SiO LOSS THROUGH STAGNANT ARGON AT LOW PRESSURE

PROBLEM

In a model of a Czochralski puller, a layer of gas lies between the free silicon melt and the space under a poorly swept heat shield. The gas above the layer already carries SiO. The data are:

Gas temperature: T = 1700 K
Total pressure: P = 1000 Pa
SiO partial pressure at the top of the layer: p_b = 200 Pa
SiO partial pressure at the melt surface (assumed): p_s = 300 Pa
Layer thickness (assumed): d = 50 mm
Free melt area: A = 0.05 m²
Diffusivity of SiO in argon (assumed): D_ref = 3 × 10⁻⁴ m²/s at P_ref = 10⁵ Pa and temperature T
Mass of one SiO molecule: m = 44.08 amu

Premises: The gas is an ideal mixture of SiO and argon, with uniform T and P. Transport is steady and one-dimensional. SiO neither reacts nor condenses inside the layer. Argon does not dissolve in the melt, and the melt surface is at rest. At fixed T, the diffusivity varies as 1/P and does not depend on composition.

(a) Derive the molar flux J of SiO through the layer, including the flow that evaporation itself sets up.
(b) Calculate J and the rate of SiO mass loss from the melt.
(c) Find the factor by which J exceeds the dilute diffusion law. Compare it with the factor for SiO-free gas above the layer.
(d) The total pressure is raised to 3000 Pa, with T, p_s, p_b and d unchanged. By what factor does the loss fall?

SOLUTION

(a) Flux through the layer

Let z point upward, from z = 0 at the melt to z = d at the top of the layer. Upward fluxes are positive. Let x = p/P be the mole fraction of SiO and C = P/(RT) the total molar concentration. Each molar flux is the sum of a part carried by the mean molar flow and a diffusive part:

N_SiO = x (N_SiO + N_Ar) − C D dx/dz
N_Ar = (1 − x)(N_SiO + N_Ar) + C D dx/dz

In the steady state both fluxes are independent of z. No argon crosses the melt surface, so N_Ar = 0 throughout the layer. Writing J for N_SiO gives

J = xJ − C D dx/dz
J (1 − x) = −C D dx/dz

With x = p/P and C = P/(RT), this becomes

J dz = −[P D/(RT)] dp/(P − p)

The product P D is constant. Integration from p = p_s at z = 0 to p = p_b at z = d gives

J = [P D/(RTd)] ln[(P − p_b)/(P − p_s)]   (1)

The flux is upward when p_s > p_b. The formula requires both SiO pressures to be below P.

(b) Flux and mass loss

The diffusivity at the operating pressure is

D = D_ref P_ref/P = 0.0300 m²/s

The factor in front of the logarithm in (1) is

P D/(RTd) = (1000 Pa × 0.0300 m²/s) / (8.314 J mol⁻¹ K⁻¹ × 1700 K × 0.0500 m)
= 0.0424 mol m⁻² s⁻¹

The units follow from 1 Pa = 1 J m⁻³: (J m⁻³)(m² s⁻¹)/(J mol⁻¹ m) = mol m⁻² s⁻¹.

The argon partial pressures at the two boundaries are

top: P − p_b = 800 Pa
melt surface: P − p_s = 700 Pa

Their ratio has the logarithm 0.1335. Therefore

J = 0.0424 mol m⁻² s⁻¹ × 0.1335 = 0.00567 mol m⁻² s⁻¹

The molar mass is M = m N_A = 44.08 g/mol, where N_A is the Avogadro constant. The mass loss rate is

M J A = 12.5 mg/s

Check at the melt surface. Integrating the flux equation only as far as z gives the argon pressure profile

P − p(z) = (P − p_s) [(P − p_b)/(P − p_s)]^(z/d)   (2)

Its slope at z = 0 gives a diffusive SiO flux of 0.00397 mol m⁻² s⁻¹. The mean flow carries (p_s/P) J = 0.00170 mol m⁻² s⁻¹. The two parts add up to J.

(c) Stefan-flow correction

The dilute law omits the term xJ, so that J = −C D dx/dz. With the same D and the same boundary pressures it gives

J_dil = D (p_s − p_b)/(RTd) = 0.00424 mol m⁻² s⁻¹

Define the logarithmic mean of the two boundary argon pressures:

P_lm = (p_s − p_b)/ln[(P − p_b)/(P − p_s)] = 749 Pa

Dividing (1) by J_dil then gives

f = J/J_dil = P/P_lm = 1000 Pa / 749 Pa = 1.335

The full flux is thus 33.5 % above the dilute value. Integrating (2) over the layer and dividing by d also gives P_lm, so the log-mean argon pressure is the spatial average of the argon pressure in the layer.

For SiO-free gas at the top, p_b = 0. The same formulas give

J_clean = 0.0151 mol m⁻² s⁻¹
f_clean = (P/p_s) ln[P/(P − p_s)] = 1.189

SiO already present in the gas therefore lowers the loss but raises the correction factor. The reason follows from writing f as an average over SiO pressure:

f = [1/(p_s − p_b)] ∫ P/(P − p) dp, from p_b to p_s

The integrand increases with p. Raising p_b removes its smallest values from the average, so f rises. A small difference p_s − p_b does not by itself justify the dilute law: as p_b approaches p_s, f approaches P/(P − p_s), which is 1.429 here. If instead P grows without limit at fixed p_s and p_b, the integrand tends to 1 and so does f.

Gas carrying SiO at p_b = 200 Pa is compared with SiO-free gas in a plot of f against the total pressure P, with p_s held at 300 Pa. The SiO-bearing gas has the larger correction at every pressure shown, and both curves fall towards the dilute value of 1 as P rises.

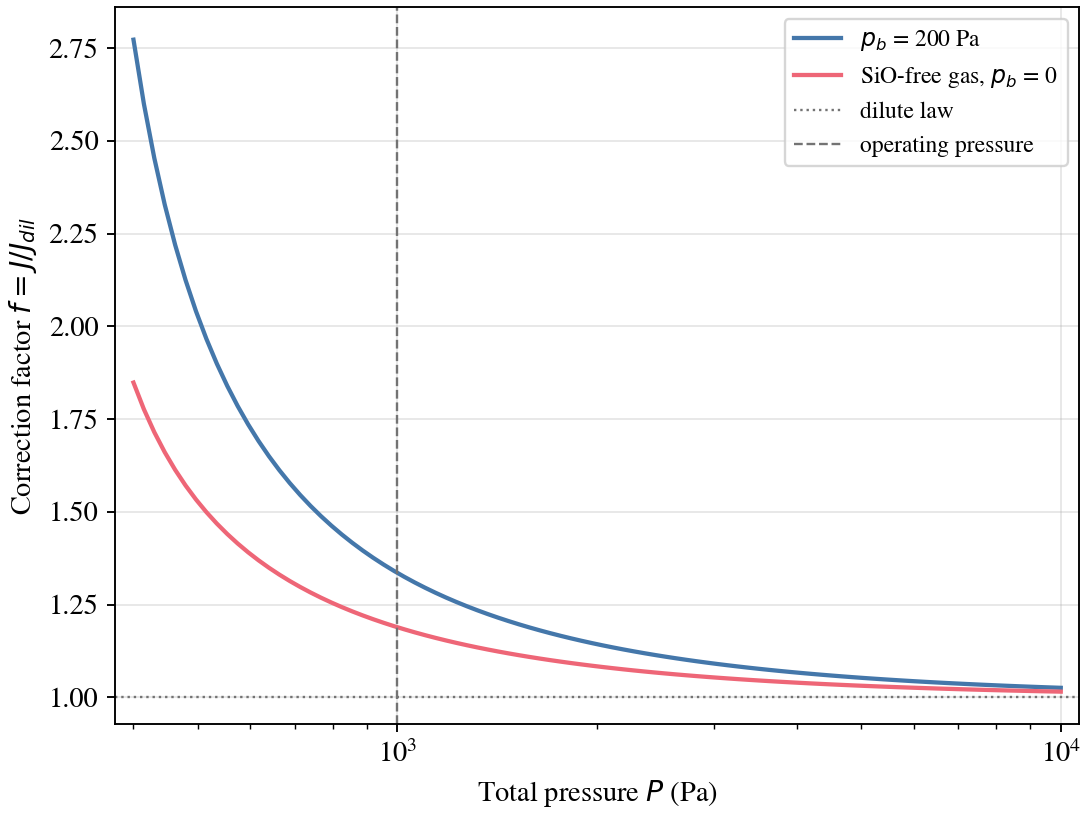

(d) Effect of raising the pressure

Because D varies as 1/P, the product P D in (1) stays the same. Only the logarithm changes:

J(1000 Pa)/J(3000 Pa) = 0.1335 / 0.03637 = 3.67

The new flux is 0.00154 mol m⁻² s⁻¹. The dilute law has J_dil proportional to D, hence to 1/P, and predicts a fall by a factor of 3. The actual fall in this model is larger, because the higher pressure also reduces the Stefan-flow correction, from 1.335 to 1.091.

ANSWERS

(a) J = [P D/(RTd)] ln[(P − p_b)/(P − p_s)]
(b) J = 0.00567 mol m⁻² s⁻¹; mass loss 12.5 mg/s
(c) f = P/P_lm = 1.335, against 1.189 for SiO-free gas
(d) The loss falls by a factor of 3.67.

These numerical values belong to the model with its assumed p_s, d and D_ref.